Endurance gain from interleaving codewords across unequal layers

A three-dimensional charge-trap array has L layers of cells, and some layers make more errors than others after the same number of program-erase cycles. Suppose each codeword lies within one layer. The array then loses data as soon as its worst layer exceeds what the code can correct. If each codeword instead takes an equal share of its cells from every layer, the weak layers borrow correction capacity from the strong ones. This guide derives how many cycles that exchange buys. At each "Predict", stop and write down your own answer before reading on.

1. Premises and symbols

(a) Each cell stores three bits. All cells of the array have seen the same number N of cycles, and N is treated as a continuous variable.

(b) A bit read from layer j is wrong with probability r_j(N) = a_j N^m, averaged over the three bits of a cell. The coefficients a_j are positive, and the exponent m > 0 is the same for all layers. The power law is used at cycle counts for which every r_j is below 1.

(c) A codeword occupies n whole cells and so has 3n bits. The decoder succeeds if the fraction of wrong bits is at most p, with 0 < p < 1, and fails otherwise.

(d) Errors in different cells are independent. The three bits of one cell may be correlated in any way.

(e) The array holds K codewords, and it survives N cycles if every one of them can be decoded when read once after those N cycles. K stays fixed while n is made large.

(f) Two layouts are compared, with the same n, p and K. In the single-layer layout all n cells of a codeword lie in one layer, and every layer holds codewords. In the interleaved layout n is a multiple of L, and each codeword has n/L cells in every layer.

Write a_max for the largest a_j and ā = (a_1 + … + a_L)/L for their mean. The lifetime of a layout is the cycle count that separates almost certain survival from almost certain failure as n grows. Sections 2 and 3 show that such a count exists.

2. The expected fraction of wrong bits

Number the cells of a codeword i = 1, …, n. Let Y_i be the number of wrong bits in cell i divided by three, so that Y_i is 0, 1/3, 2/3 or 1. The fraction of wrong bits in the codeword is

F = (Y_1 + … + Y_n)/n.

Predict: does the expected value of F depend on how the errors within one cell are correlated?

It does not. The expectation of a sum is the sum of the expectations, whether or not the terms are independent. For a cell in layer j, the expectation of Y_i is therefore the average of three bit error probabilities, which premise (b) calls r_j. Write μ_i for this expectation. Then

E[F] = μ, with μ = (μ_1 + … + μ_n)/n.

In the single-layer layout a codeword in layer j has μ = r_j. In the interleaved layout n/L cells contribute r_1, another n/L contribute r_2, and so on. Hence

μ = (1/n) · (n/L) · (r_1 + … + r_L) = (r_1 + … + r_L)/L.

The interleaved codeword sees the plain mean of the layer error rates. The equal shares in premise (f) are what make the weights equal.

3. Why a long codeword has a sharp limit

The decoder responds to F, the fraction that actually occurs, while the layout fixes μ, the expected fraction. To turn a statement about μ into a lifetime, we must show that F is unlikely to lie on the other side of p from μ.

Predict: for μ < p, how should the probability of F ≥ p depend on n, if the cells err independently?

A product over n independent cells suggests an exponential decrease. The following steps prove it, also for cells with unequal error rates.

Step 1. Take any real number s. The function exp(sy) is convex in y, so between y = 0 and y = 1 it lies on or below the chord that joins its end values:

exp(sy) ≤ 1 + y (exp(s) − 1) for 0 ≤ y ≤ 1.

Step 2. Put y = Y_i and take the expectation. Then use 1 + z ≤ exp(z), which holds for every real z:

E[exp(sY_i)] ≤ 1 + μ_i (exp(s) − 1) ≤ exp[μ_i (exp(s) − 1)].

Step 3. Since nF is the sum of the independent Y_i, the expectation of exp(snF) is the product of the expectations in step 2. The exponents add, and the sum of the μ_i is nμ:

E[exp(snF)] ≤ exp[nμ (exp(s) − 1)].

The separate μ_i have dropped out of the bound, leaving their mean. This is why one argument serves both layouts.

Step 4. Let μ < p and choose s > 0. If F ≥ p, then exp(snF) ≥ exp(snp). Markov's inequality says that a non-negative quantity reaches a positive level c with probability at most its expectation divided by c. With c = exp(snp),

P(F ≥ p) ≤ exp{−n [sp − μ (exp(s) − 1)]}.

Predict: which s makes this bound tightest?

The bracket has the derivative p − μ exp(s) with respect to s, which vanishes at s = ln(p/μ). The second derivative, −μ exp(s), is negative, so this point is a maximum of the bracket. It is positive for μ < p, as required. Inserting it gives

P(F ≥ p) ≤ exp(−nJ), with J = p ln(p/μ) − p + μ.

Step 5. Let μ > p. Now s = ln(p/μ) is negative, and F ≤ p implies snF ≥ snp. Markov's inequality with the same c gives

P(F ≤ p) ≤ exp(−nJ), with the same J.

Step 6. J is positive whenever μ differs from p. To see this, set x = μ/p, which turns J into

J = p (x − 1 − ln x).

The logarithm obeys ln x ≤ x − 1, with equality at x = 1 alone.

For fixed μ below p, a codeword therefore fails with a probability that tends to zero as n grows. For fixed μ above p, it is decoded with a probability that tends to zero. The condition μ = p marks the limit of a long codeword.

It remains to pass from one codeword to the array. The probability that at least one of K codewords fails is at most the sum of their separate failure probabilities. If every codeword has μ < p, and J_min is the smallest of their exponents J, then

P(array fails) ≤ K exp(−nJ_min),

which tends to zero for fixed K. Conversely, if one codeword has μ > p, the array survives with a probability no larger than that of decoding this one codeword, and this too tends to zero. The rule for the whole array is now complete: its lifetime ends when the largest μ among its codewords reaches p.

4. Lifetime with single-layer codewords

A codeword in layer j has μ = a_j N^m. Setting this equal to p gives the cycle count at which that layer reaches its limit:

N_j = (p/a_j)^(1/m).

Predict: which of these L numbers is the lifetime of the array?

All codewords must be decodable, so the smallest N_j decides. Since (p/a)^(1/m) falls as a rises, the smallest N_j belongs to the largest coefficient:

N_S = (p/a_max)^(1/m).

At this count the worst layer has the error rate p. Every layer with a smaller coefficient still has unused correction capacity, which codewords confined to the worst layer cannot reach.

5. Lifetime with interleaved codewords

Predict: will the interleaved lifetime be the average of the N_j, or the lifetime that belongs to the average of the a_j?

Section 2 settles the matter, because the quantity that is averaged is the error rate at a common N:

μ = (a_1 N^m + … + a_L N^m)/L = ā N^m.

The common factor N^m can be taken out because all layers share the exponent m and the cycle count N. Every interleaved codeword has this same μ, so all of them reach the limit together. Setting ā N^m = p gives

N_I = (p/ā)^(1/m).

The answer is thus the lifetime of the average coefficient. Section 7 shows how it compares with the average of the lifetimes.

The power law must still be meaningful at N_I. The worst layer has the error rate

a_max N_I^m = p a_max/ā

there, so premise (b) requires p a_max/ā < 1. This rate is above p whenever the layers are unequal. The codeword remains at its limit, not beyond it, because the excesses over p in the weak layers are balanced by the shortfalls in the strong ones: at N_I the sum of r_j − p over all layers is zero.

6. The gain

Divide the two lifetimes. The correction limit cancels:

G = N_I/N_S = [(p/ā)/(p/a_max)]^(1/m) = (a_max/ā)^(1/m).

This is the result sought. Within the premises, the gain depends on the ratio of worst to mean coefficient and on the cycling exponent. A stronger code, with a larger p, lengthens both lifetimes by the same factor and leaves G unchanged.

Predict: between what bounds must G lie for a stack of L ≥ 2 layers?

A mean cannot exceed the largest of its terms, so ā ≤ a_max and G ≥ 1, with equality when all layers are equal. For the upper bound, note that the sum of the a_j exceeds a_max, because the remaining terms are positive. Hence ā > a_max/L, and

1 ≤ G < L^(1/m).

The upper bound is approached when one layer has a fixed coefficient and the coefficients of all others tend to zero. The same inequality gives p a_max/ā < pL, so pL ≤ 1 is sufficient for the validity condition of section 5.

Predict: for a given ratio a_max/ā > 1, does a steeper growth of errors with cycling, meaning a larger m, raise or lower the gain?

Take the logarithm: ln G = (1/m) ln(a_max/ā). A larger m lowers it. Interleaving lets the mean coefficient take the place of the worst one, and with a steep law a given factor in error rate corresponds to a smaller factor in cycles.

The two layouts also differ in which layer is worth improving. In the single-layer layout, a small reduction of a_j in a layer that is not the worst leaves N_S unchanged. In the interleaved layout, differentiate ln N_I = (1/m)(ln p − ln ā) with respect to ln a_j. Since ā changes by 1/L per unit change of a_j,

∂ ln N_I/∂ ln a_j = −(1/m) a_j/(a_1 + … + a_L).

Every layer counts, in proportion to its share of the errors. These sensitivities add up to −1/m, as they must, because scaling all a_j by one factor scales ā by that factor.

7. What the gain does not say

G compares the cycle counts at which the first codeword is lost. A different policy keeps single-layer codewords and stops storing data in each layer when that layer reaches its own limit N_j. The capacity then shrinks in steps, and the average service life of a layer is

N_avg = (N_1 + … + N_L)/L.

Predict: is N_avg larger or smaller than N_I?

Consider f(a) = (p/a)^(1/m) for a > 0. Its second derivative is

f''(a) = (1/m)(1/m + 1) p^(1/m) a^(−1/m − 2),

which is positive, so f is convex. Jensen's inequality states that the mean of a convex function is at least the function of the mean. Applied to the L coefficients, it gives

N_avg ≥ N_I,

with equality when all layers are equal. Under the premises, interleaving keeps the full capacity until N_I. Retiring layers one by one delivers at least as many layer-cycles in total, but it begins to lose capacity at N_S. Interleaving therefore extends the period of full capacity, and this period is what G measures.

8. How long is "long"?

Section 3 also tells us how many cells bring a codeword close to its limit. Let N* be the cycle count at which a given codeword reaches μ = p, and let u = N/N*. Because μ grows as N^m, we have μ/p = u^m. Inserting x = u^m into J = p (x − 1 − ln x) gives

J = p (u^m − 1 − m ln u).

In the interleaved layout all K codewords share N* = N_I. To keep the failure probability of the array at or below a chosen value q < 1 when N = u N_I, with u < 1, it suffices that K exp(−nJ) ≤ q.

Predict: what does this require of n?

Take logarithms and solve:

n ≥ ln(K/q)/J.

The number of codewords enters through its logarithm, whereas J tends to zero as u approaches 1. Working closer to the limit thus demands longer codewords.

9. Numerical illustration: three-bit cells with cycling exponent 1.5

Consider a model stack of eight layers with three-bit cells and m = 1.5, so that 1/m = 2/3. The correction limit is assumed to be p = 0.5 percent. The layer error rates after N_0 = 1000 cycles are also assumed. They are listed below with the limit N_j = N_0 [p/r_j(N_0)]^(1/m) of each layer. This form follows from a_j = r_j(N_0)/N_0^m.

Layer 1: error rate 0.04 percent, limit 5386 cycles
Layer 2: error rate 0.05 percent, limit 4642 cycles
Layer 3: error rate 0.05 percent, limit 4642 cycles
Layer 4: error rate 0.06 percent, limit 4110 cycles
Layer 5: error rate 0.07 percent, limit 3709 cycles
Layer 6: error rate 0.09 percent, limit 3137 cycles
Layer 7: error rate 0.12 percent, limit 2589 cycles
Layer 8: error rate 0.18 percent, limit 1976 cycles

Predict: which two numbers from the column of error rates do you need for the gain?

You need the largest and the mean. The largest is 0.18 percent, in layer 8, and the mean is 0.0825 percent. The factor N_0^m cancels from their ratio, so

a_max/ā = 2.182.

The single-layer layout lasts N_S = 1976 cycles, the limit of layer 8. The interleaved layout lasts N_I = 3324 cycles. The gain is

G = (2.182)^(2/3) = 1.682.

At N_I the worst layer has an error rate of 1.09 percent. This is above p but below 1, so the validity condition is met. The average of the eight separate limits is N_avg = 3774 cycles, which exceeds N_I as section 7 requires.

The error rate of the worst layer, layer 8, is compared with the mean over all eight layers as the cycle count N grows, for the coefficients of the list above, m = 1.5 and p = 0.5 percent. The worst layer crosses p at N_S = 1976 cycles and the mean only at N_I = 3324 cycles; the ratio of these two counts is the gain G.

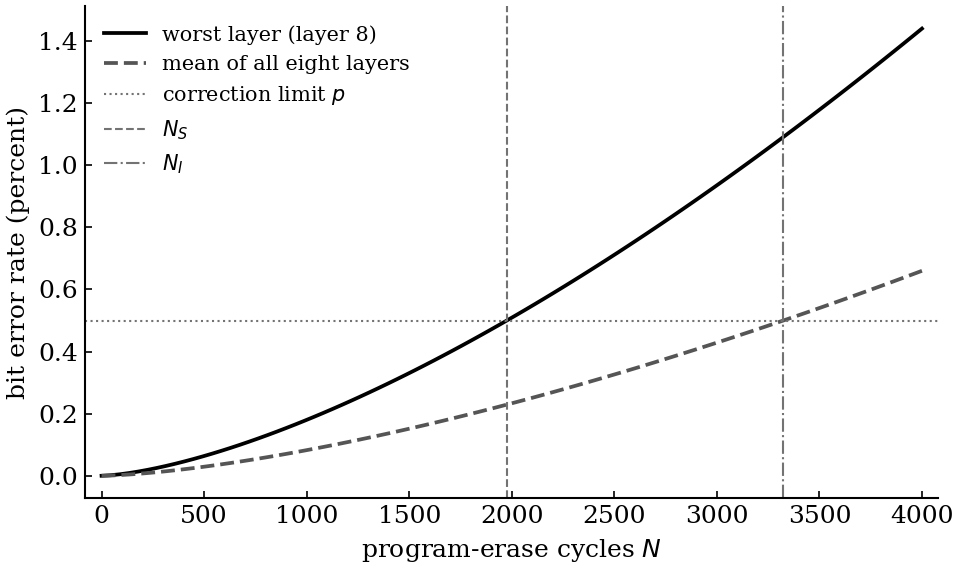

Now give the codewords a finite length. Let the array hold K = 1000000 codewords, let the allowed failure probability be q = 0.001, and let the array be read at u = 0.9 of the interleaved lifetime, which is 2992 cycles. Section 8 gives J = 5.93 × 10⁻⁵, and n = 3.50 × 10⁵ cells per codeword, rounded up to a multiple of eight, are sufficient.

Predict: how does the single-layer layout fare at the same cycle count and with the same codeword length?

This count lies beyond N_S. A codeword in layer 8 has μ/p = (uG)^m = 1.86, and step 5 of section 3 bounds the probability that it can be decoded by exp(−421). With codewords of this length, the interleaved model array survives 2992 cycles with a probability of at least 0.999, while the survival probability of the single-layer array is at most exp(−421).